# Complex branch points of adiabatic curves and the pole of the coupling

Two adiabatic potential curves of a diatomic molecule that stay apart at every real internuclear distance $R$ can meet at complex $R$. We derive the form of the energy gap and of the non-adiabatic coupling at such a meeting point, and then locate these points in two models. Each question marked **Predict** is answered in the text that follows it.

## 1. Premises and conventions

**P1 (two states).** The electronic state lies in the space spanned by two orthonormal diabatic states $\phi_1$ and $\phi_2$, which are treated as independent of $R$. Nuclear rotation is left out. In this basis the electronic Hamiltonian, including nuclear repulsion, is

$$
H(R)=\begin{pmatrix}E_0-\Delta/2 & -U\\ -U & E_0+\Delta/2\end{pmatrix}.
$$

Thus $E_0(R)$ is the mean diabatic energy, $\Delta(R)=H_{22}-H_{11}$ is the diabatic splitting, and $U(R)=-H_{12}$. Replacing $\phi_2$ by $-\phi_2$ reverses the sign of $U$, so that sign is a convention.

**P2 (analyticity).** The functions $E_0$, $\Delta$ and $U$ are real on an interval $J$ of the real axis. They are analytic in a connected open region $D$ of the complex plane that contains $J$ and is symmetric about the real axis.

**P3 (no real crossing).** The functions $\Delta$ and $U$ have no common zero in $J$.

A prime means $d/dR$, and an overbar means complex conjugation. A fourth premise enters in Section 5.

## 2. Adiabatic curves and the mixing angle

The adiabatic energies are the roots of

$$
\det(H-E)=(E-E_0)^2-\tfrac14\left(\Delta^2+4U^2\right)=0,
$$

which gives

$$
E_\pm=E_0\pm\tfrac12G,\qquad G=\sqrt{\Delta^2+4U^2}. \tag{1}
$$

On $J$ we take the positive root, and by P3 the gap $G$ does not vanish there. The point $(\Delta,2U)$ therefore has a continuous polar angle, which we call $2\theta$:

$$
G\cos2\theta=\Delta,\qquad G\sin2\theta=2U. \tag{2}
$$

In terms of this mixing angle,

$$
H=E_0-\frac G2\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}.
$$

By the angle-subtraction formulas, the last matrix sends $(\cos\theta,\sin\theta)$ to itself and $(-\sin\theta,\cos\theta)$ to its negative. The adiabatic states with energies $E_-$ and $E_+$ are thus

$$
\psi_-=\cos\theta\,\phi_1+\sin\theta\,\phi_2,\qquad
\psi_+=-\sin\theta\,\phi_1+\cos\theta\,\phi_2. \tag{3}
$$

## 3. The non-adiabatic coupling

> **Predict.** The nuclear kinetic energy differentiates the states (3) with respect to $R$. Which function will couple the motion on the two curves?

By P1 the whole $R$ dependence of (3) lies in $\theta$. Hence $\psi_-'=\theta'\psi_+$ and $\psi_+'=-\theta'\psi_-$, and the coupling is

$$
\langle\psi_+|\psi_-'\rangle=-\langle\psi_-|\psi_+'\rangle=\theta'.
$$

Let $\mu$ be the nuclear reduced mass. Insert $\Psi=\chi_-\psi_-+\chi_+\psi_+$ into the radial equation $-\tfrac12(\hbar^2/\mu)\Psi''+H\Psi=E\Psi$. The first derivative is

$$
\Psi'=(\chi_-'-\theta'\chi_+)\psi_-+(\chi_+'+\theta'\chi_-)\psi_+ .
$$

Differentiating again and projecting on $\psi_\pm$ gives

$$
-\frac12\frac{\hbar^2}{\mu}\left[\chi_\pm''-\theta'^2\chi_\pm\pm\left(2\theta'\chi_\mp'+\theta''\chi_\mp\right)\right]+E_\pm\chi_\pm=E\chi_\pm .
$$

Dropping the terms in $\theta'$ and $\theta''$ leaves two separate Born–Oppenheimer equations. Within P1, the function $\theta'$ therefore determines every correction to them.

To express it through the matrix elements, differentiate (2):

$$
\Delta'=G'\cos2\theta-2\theta'G\sin2\theta,\qquad
2U'=G'\sin2\theta+2\theta'G\cos2\theta .
$$

Multiply the second equation by $\Delta=G\cos2\theta$ and the first by $2U=G\sin2\theta$, and subtract. The terms in $G'$ cancel, leaving $2\Delta U'-2U\Delta'=2\theta'G^2$, or

$$
\theta'=\frac{\Delta U'-U\Delta'}{\Delta^2+4U^2}. \tag{4}
$$

By P2 the right side is a ratio of analytic functions. It continues $\theta'$ to a single-valued function in $D$ whose singularities are poles, each located at a zero of $G^2$.

## 4. Where the gap closes

> **Predict.** For real $R$, closing the gap requires both $\Delta=0$ and $U=0$. How many conditions are needed at complex $R$?

One complex condition suffices, because the sum of squares factorises:

$$
G^2=f_+f_-,\qquad f_\pm=\Delta\pm2iU. \tag{5}
$$

The gap closes at any point $R_*$ where $f_+$ or $f_-$ vanishes, that is, where $\Delta=\mp2iU$. By P3 no such point lies in $J$.

These points come in pairs. The function $\overline{f_+(\bar R)}$ is analytic in $D$, and on $J$ it equals $f_-(R)$ because $\Delta$ and $U$ are real there. By the identity theorem, two functions analytic in a connected region that agree on an interval agree throughout the region. Therefore

$$
f_-(R)=\overline{f_+(\bar R)}\quad\text{in }D. \tag{6}
$$

If $R_*$ is a zero of one factor, then $\bar R_*$ is a zero of the other, of the same order.

## 5. Two curves, one function

**P4 (simple zero).** The function $G^2$ has a simple zero at a point $R_*$ of $D$. Since the orders of zeros add in a product, one factor in (5) has a simple zero at $R_*$ and the other is nonzero there.

> **Predict.** Follow $E_-$ once around a small circle centred on $R_*$. Does it return to its starting value?

Taylor expansion gives $G^2=C(R-R_*)[1+O(R-R_*)]$, where $C=(G^2)'(R_*)$ is nonzero by P4. The bracket has an analytic square root near $R_*$, so

$$
G=\sqrt C\,(R-R_*)^{1/2}\,\bigl[1+O(R-R_*)\bigr]. \tag{7}
$$

Put $R-R_*=\rho e^{i\varphi}$, with $\rho$ small enough that no other zero lies on or within the circle. As $\varphi$ increases by $2\pi$, the factor $e^{i\varphi/2}$ changes sign, while $E_0$ and the bracket return to their starting values. Thus $G\to-G$, and by (1) $E_-$ becomes $E_+$.

Now start on the lower curve at a point of $J$, travel to this circle along a path that avoids the zeros of $G^2$, go round once and retrace the path. You arrive on the upper curve. The two adiabatic curves are therefore **two sheets of one analytic function**, joined at the square-root branch points $R_*$ and $\bar R_*$.

## 6. The pole of the coupling

> **Predict.** Equation (4) has a simple zero of its denominator at $R_*$. Will the residue depend on the size of $U$, or on the slope of $\Delta$?

On $J$, equations (2) and (5) give $f_\pm=Ge^{\pm2i\theta}$. The gap cancels in the ratio:

$$
e^{4i\theta}=\frac{f_+}{f_-}.
$$

The logarithmic derivative of this relation is

$$
\theta'=\frac1{4i}\left(\frac{f_+'}{f_+}-\frac{f_-'}{f_-}\right), \tag{8}
$$

and the identity theorem extends it from $J$ to $D$.

Suppose that the vanishing factor is $f_+$. By P4 we can write $f_+=(R-R_*)\,q(R)$, with $q$ analytic and $q(R_*)\ne0$. Then

$$
\frac{f_+'}{f_+}=\frac1{R-R_*}+\frac{q'}{q}.
$$

Both $q'/q$ and $f_-'/f_-$ are analytic at $R_*$, so the residue of (8) is $1/(4i)=-i/4$. If the vanishing factor is $f_-$, the same argument gives the opposite sign. Hence

$$
\boxed{\;\theta'=\frac{\mp\,i/4}{R-R_*}+\text{analytic part}\quad\text{at a simple zero of }G^2\text{ with }f_\pm(R_*)=0.\;} \tag{9}
$$

The residue is the same for **every model that satisfies P1–P4**. The parameters of a model set the positions of the poles and the analytic part. By (6), conjugate poles have opposite residues.

> **Predict.** What does this residue do to the states (3) on one circuit of $R_*$?

By the residue theorem, a counterclockwise circuit of a zero of $f_+$ changes $\theta$ by $2\pi i(-i/4)=\pi/2$. For a zero of $f_-$ the change is $-\pi/2$. Substituting $\theta+\pi/2$ in (3) gives

$$
\psi_-\to\psi_+,\qquad\psi_+\to-\psi_- .
$$

The states are exchanged along with the energies. Two circuits restore the energies and reverse the signs of both states, and four circuits restore the states as well.

> **Predict.** Does (9) survive without P4?

Let $f_+$ and $f_-$ have zeros of orders $m_+$ and $m_-$ at $R_*$, with order zero meaning a nonzero value. The same steps give $G\propto(R-R_*)^{(m_++m_-)/2}$ and the residue $-i(m_+-m_-)/4$.

For example, take $\Delta=R^2-1$ and $U=-R$ in dimensionless units, so that $f_\pm=(R\mp i)^2$. Then $G=R^2+1$ has no branch point, and $\theta'=1/(R^2+1)$ has residue $-i/2$ at $R=i$. Premise P4 cannot be dropped.

## 7. A pair of poles seen from the real axis

Let the branch points be $R_0\pm ib$, with $R_0$ real and $b>0$. Set $\sigma=+1$ if the upper point is a zero of $f_-$, and $\sigma=-1$ if it is a zero of $f_+$. The two pole terms add to

$$
\frac{i\sigma}{4}\left[\frac1{R-R_0-ib}-\frac1{R-R_0+ib}\right]
=-\sigma\,\frac{b/2}{(R-R_0)^2+b^2}. \tag{10}
$$

On the real axis this is a Lorentzian of height $1/(2b)$ and full width at half maximum $2b$. Its magnitude has the antiderivative $\tfrac12\arctan[(R-R_0)/b]$, so its area over the whole line is $\pi/2$. Moving the pair toward the axis makes its contribution taller and narrower at fixed area.

In the next two models, $J$ is the whole real line and $D$ is the whole plane. Areas refer to the whole line unless other limits are stated.

## 8. The linear model

Take $\Delta=F(R-R_c)$ and a constant $U>0$. Here $F>0$ is the difference of the diabatic slopes, and $R_c$ is the diabatic crossing point.

> **Predict.** How many branch points are there, and how much of $\theta'$ do their poles account for?

Each factor $f_\pm=F(R-R_c)\pm2iU$ has one simple zero, and the two zeros are distinct, so P4 holds. The branch points are

$$
R_*=R_c\pm ib,\qquad b=\frac{2U}{F}=\frac{2|H_{12}|}{F}. \tag{11}
$$

At these points $C=2(R_*-R_c)F^2=\pm4iFU$. The upper point is the zero of $f_-$, so $\sigma=+1$. Equation (4) gives

$$
\theta'=-\frac{FU}{F^2(R-R_c)^2+4U^2}=-\frac{b/2}{(R-R_c)^2+b^2}.
$$

This is (10) with nothing left over: the two poles make up the entire coupling. Its area is $\pi/2$, and $\theta$ falls from $\pi/2$ to $0$ as $R$ increases. By (3), the lower state changes from $\phi_2$ into $\phi_1$.

## 9. The Demkov model

Take a constant $\Delta>0$ and $U=Ae^{-\alpha R}$, with $A$ and $\alpha$ positive. Define $R_p$ by $2U(R_p)=\Delta$, and introduce a scaled distance $x$:

$$
R_p=\frac1\alpha\ln\frac{A}{\Delta/2},\qquad x=\alpha(R-R_p). \tag{12}
$$

Then $2U=\Delta e^{-x}$, and

$$
G=\Delta\sqrt{1+e^{-2x}},\qquad\theta=\tfrac12\arctan e^{-x}. \tag{13}
$$

> **Predict.** The diabatic curves are parallel, and the gap decreases monotonically along the real axis. Are there branch points, and does the coupling have a peak?

With $\Delta'=0$ and $U'=-\alpha U$, equation (4) becomes

$$
\theta'=-\frac\alpha2\,\frac{e^{-x}}{1+e^{-2x}}=-\frac\alpha4\operatorname{sech}\bigl[\alpha(R-R_p)\bigr]. \tag{14}
$$

The magnitude peaks at $R_p$ with height $\alpha/4$. It falls to half that height where $\operatorname{sech}x=\tfrac12$, so its full width is $(2/\alpha)\operatorname{arsech}\tfrac12$. By (13), $\theta$ falls from $\pi/4$ to $0$, and therefore

$$
\int_{-\infty}^{\infty}|\theta'|\,dR=\frac\pi4 .
$$

The gap closes where $e^{-2x}=-1$, which means that $x$ is an odd multiple of $i\pi/2$:

$$
R_*=R_p\pm ib_k,\qquad b_k=\frac{(2k+1)\pi}{2\alpha},\qquad k=0,1,2,\dots \tag{15}
$$

At each of these points $C=-2\alpha\Delta^2e^{-2x}=2\alpha\Delta^2$ is nonzero, so P4 holds.

Near the upper point of pair $k$ we have $\cosh x\simeq i(-1)^k\alpha(R-R_*)$, because $\sinh[i(2k+1)\pi/2]=i(-1)^k$. The residue of (14) is thus $(-1)^k\,i/4$. The parameters $A$, $\alpha$ and $\Delta$ have dropped out, as (9) requires, and $\sigma=(-1)^k$.

> **Predict.** A single pair of poles contributes an area of $\pi/2$. Can the nearest pair alone reproduce (14)?

It cannot, since the area of (14) is $\pi/4$. The Mittag-Leffler expansion of the hyperbolic secant, valid away from its poles, is

$$
\operatorname{sech}x=\sum_{k=0}^\infty\frac{(-1)^k(2k+1)\pi}{x^2+(2k+1)^2\pi^2/4}.
$$

Inserting it into (14) gives

$$
\theta'=-\sum_{k=0}^\infty(-1)^k\frac{b_k/2}{(R-R_p)^2+b_k^2}.
$$

The coupling is an alternating sum of the Lorentzians (10). At $R_p$ its magnitude is $(\alpha/\pi)(1-\tfrac13+\tfrac15-\cdots)=\alpha/4$, by the Leibniz series. The nearest pair alone gives $\alpha/\pi$, which is too large by the factor $4/\pi$. The signed areas of the terms alternate between $\pi/2$ and $-\pi/2$ and form no convergent series, so the sum must be taken before integrating over the whole line.

The exact coupling (14) is compared here with the sums over the nearest one, two and three pairs of poles, all plotted as $-\theta'/\alpha$ against $x=\alpha(R-R_p)$, so that no parameter of the model remains. The partial sums lie alternately above and below the exact curve and approach its peak height of $1/4$ only slowly. In the wings none of them reproduces the exponential decay, and the sum over two pairs even has the wrong sign.

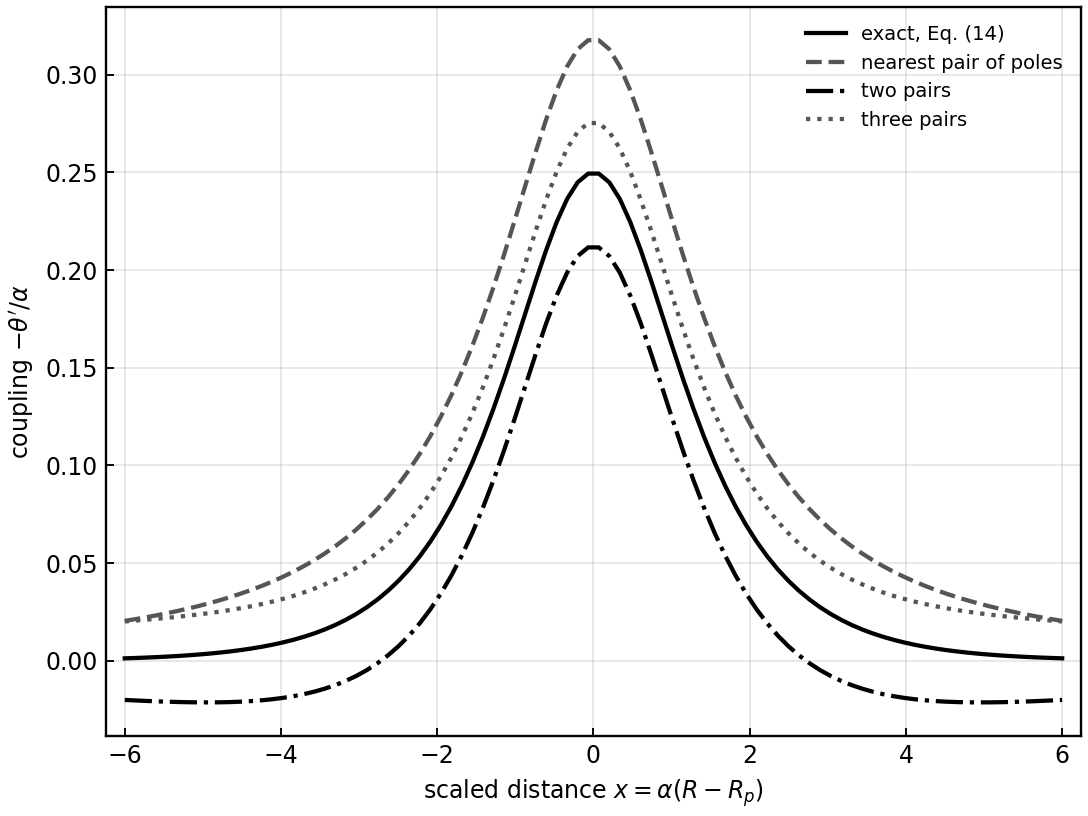

## 10. Numerical illustration: a model of HD⁺

Let $\phi_1$ describe a 1s electron on the deuteron and $\phi_2$ a 1s electron on the proton, both taken to satisfy P1. The combinations

$$
\phi_g=\frac{\phi_1+\phi_2}{\sqrt2},\qquad\phi_u=\frac{\phi_2-\phi_1}{\sqrt2}
$$

are the model's $1s\sigma_g$ and $2p\sigma_u$ states. In this basis the diagonal elements of $H$ are $E_0-U$ and $E_0+U$, and the off-diagonal element is $\Delta/2$. The splitting $\Delta$ therefore mixes $g$ with $u$. By (2) and (3), the weight of $\phi_u$ in the lower adiabatic state is

$$
w_u=\tfrac12(\sin\theta-\cos\theta)^2=\tfrac12\left(1-\frac{2U}{G}\right).
$$

Write $E_h$ for the hartree, $a_0$ for the bohr and $m_e$ for the electron mass, and quote energies as wavenumbers by dividing by $hc$. The nonrelativistic 1s energy of a hydrogen atom with a point nucleus of mass $M$ is $-\tfrac12E_h/(1+m_e/M)$. With the given masses $m_p$ = 1.007276 amu and $m_d$ = 2.013553 amu, the asymptotic splitting

$$
\Delta=\frac{E_h}{2}\left[\frac1{1+m_e/m_d}-\frac1{1+m_e/m_p}\right]
$$

is 29.8 cm⁻¹, with the electron bound more strongly to the deuteron.

We assume that $\Delta$ keeps this value at every $R$. We also assume $U=Ae^{-\alpha R}$, with the assumed parameters $A$ = 2.5 $E_h$ and $\alpha$ = 0.9 $a_0^{-1}$. The results below belong to this model.

> **Predict.** If $A$ were doubled, would the branch points move toward the real axis or along it?

They would move along it, by $(\ln2)/\alpha$, because $A$ enters (12) but not $b_k$. For the assumed values, (12) and (15) give $R_p$ = 11.7 $a_0$, with the nearest branch points at a distance $b_0$ = 1.75 $a_0$ above and below the axis.

The coupling has a peak magnitude of 0.225 $a_0^{-1}$ and a full width at half maximum of 2.93 $a_0$. Its area over $R>0$ is $\theta(0)$, which falls short of $\pi/4$ by $\tfrac12\arctan e^{-\alpha R_p}$ = 1.4 × 10⁻⁵. Equations (1) and (14) give these values on the real axis:

| $R/a_0$ | $G$ (cm⁻¹) | $-a_0\theta'$ | $w_u$ |
|---|---|---|---|
| 9 | 334 | 0.0400 | 0.002 |
| 11 | 62.6 | 0.189 | 0.060 |
| 11.7 | 42.2 | 0.225 | 0.146 |
| 13 | 31.2 | 0.126 | 0.354 |
| 15 | 29.9 | 0.0226 | 0.475 |

As $R$ increases through the peak, the lower state changes from nearly pure $1s\sigma_g$ toward an equal mixture of $g$ and $u$. That mixture is $\phi_1$, with the electron on the deuteron.

> **Predict.** Approach the upper branch point along $R=R_p+ib_0+\varepsilon$, with real $\varepsilon>0$. What limits do $G/\sqrt\varepsilon$ and $\varepsilon\theta'$ have?

On this line $e^{-2x}=-e^{-2\alpha\varepsilon}$ and $\cosh x=i\sinh\alpha\varepsilon$. On the sheet where $G$ is positive along the line, (13) and (14) become

$$
G=\Delta\sqrt{1-e^{-2\alpha\varepsilon}},\qquad
\varepsilon\theta'=\frac i4\,\frac{\alpha\varepsilon}{\sinh\alpha\varepsilon}.
$$

| $\varepsilon/a_0$ | $G$ (cm⁻¹) | $G/\sqrt{\varepsilon/a_0}$ (cm⁻¹) | $\varepsilon\theta'/i$ |
|---|---|---|---|
| 1 | 27.3 | 27.3 | 0.219188 |
| 0.1 | 12.1 | 38.3 | 0.249663 |
| 0.01 | 3.99 | 39.9 | 0.249997 |
| limit $0$ | $0$ | 40.0 | $1/4$ |

The gap closes as $\Delta\sqrt{2\alpha\varepsilon}$, in agreement with (7), and $\varepsilon\theta'$ tends to $i/4$, in agreement with (9). Numerical integration of (4) counterclockwise around a circle of radius 0.5 $a_0$ centred on $R_p+ib_0$ changes $\theta$ by −1.5708. This is $-\pi/2$, the rotation that carries the state dissociating to H⁺ + D into the state dissociating to H + D⁺.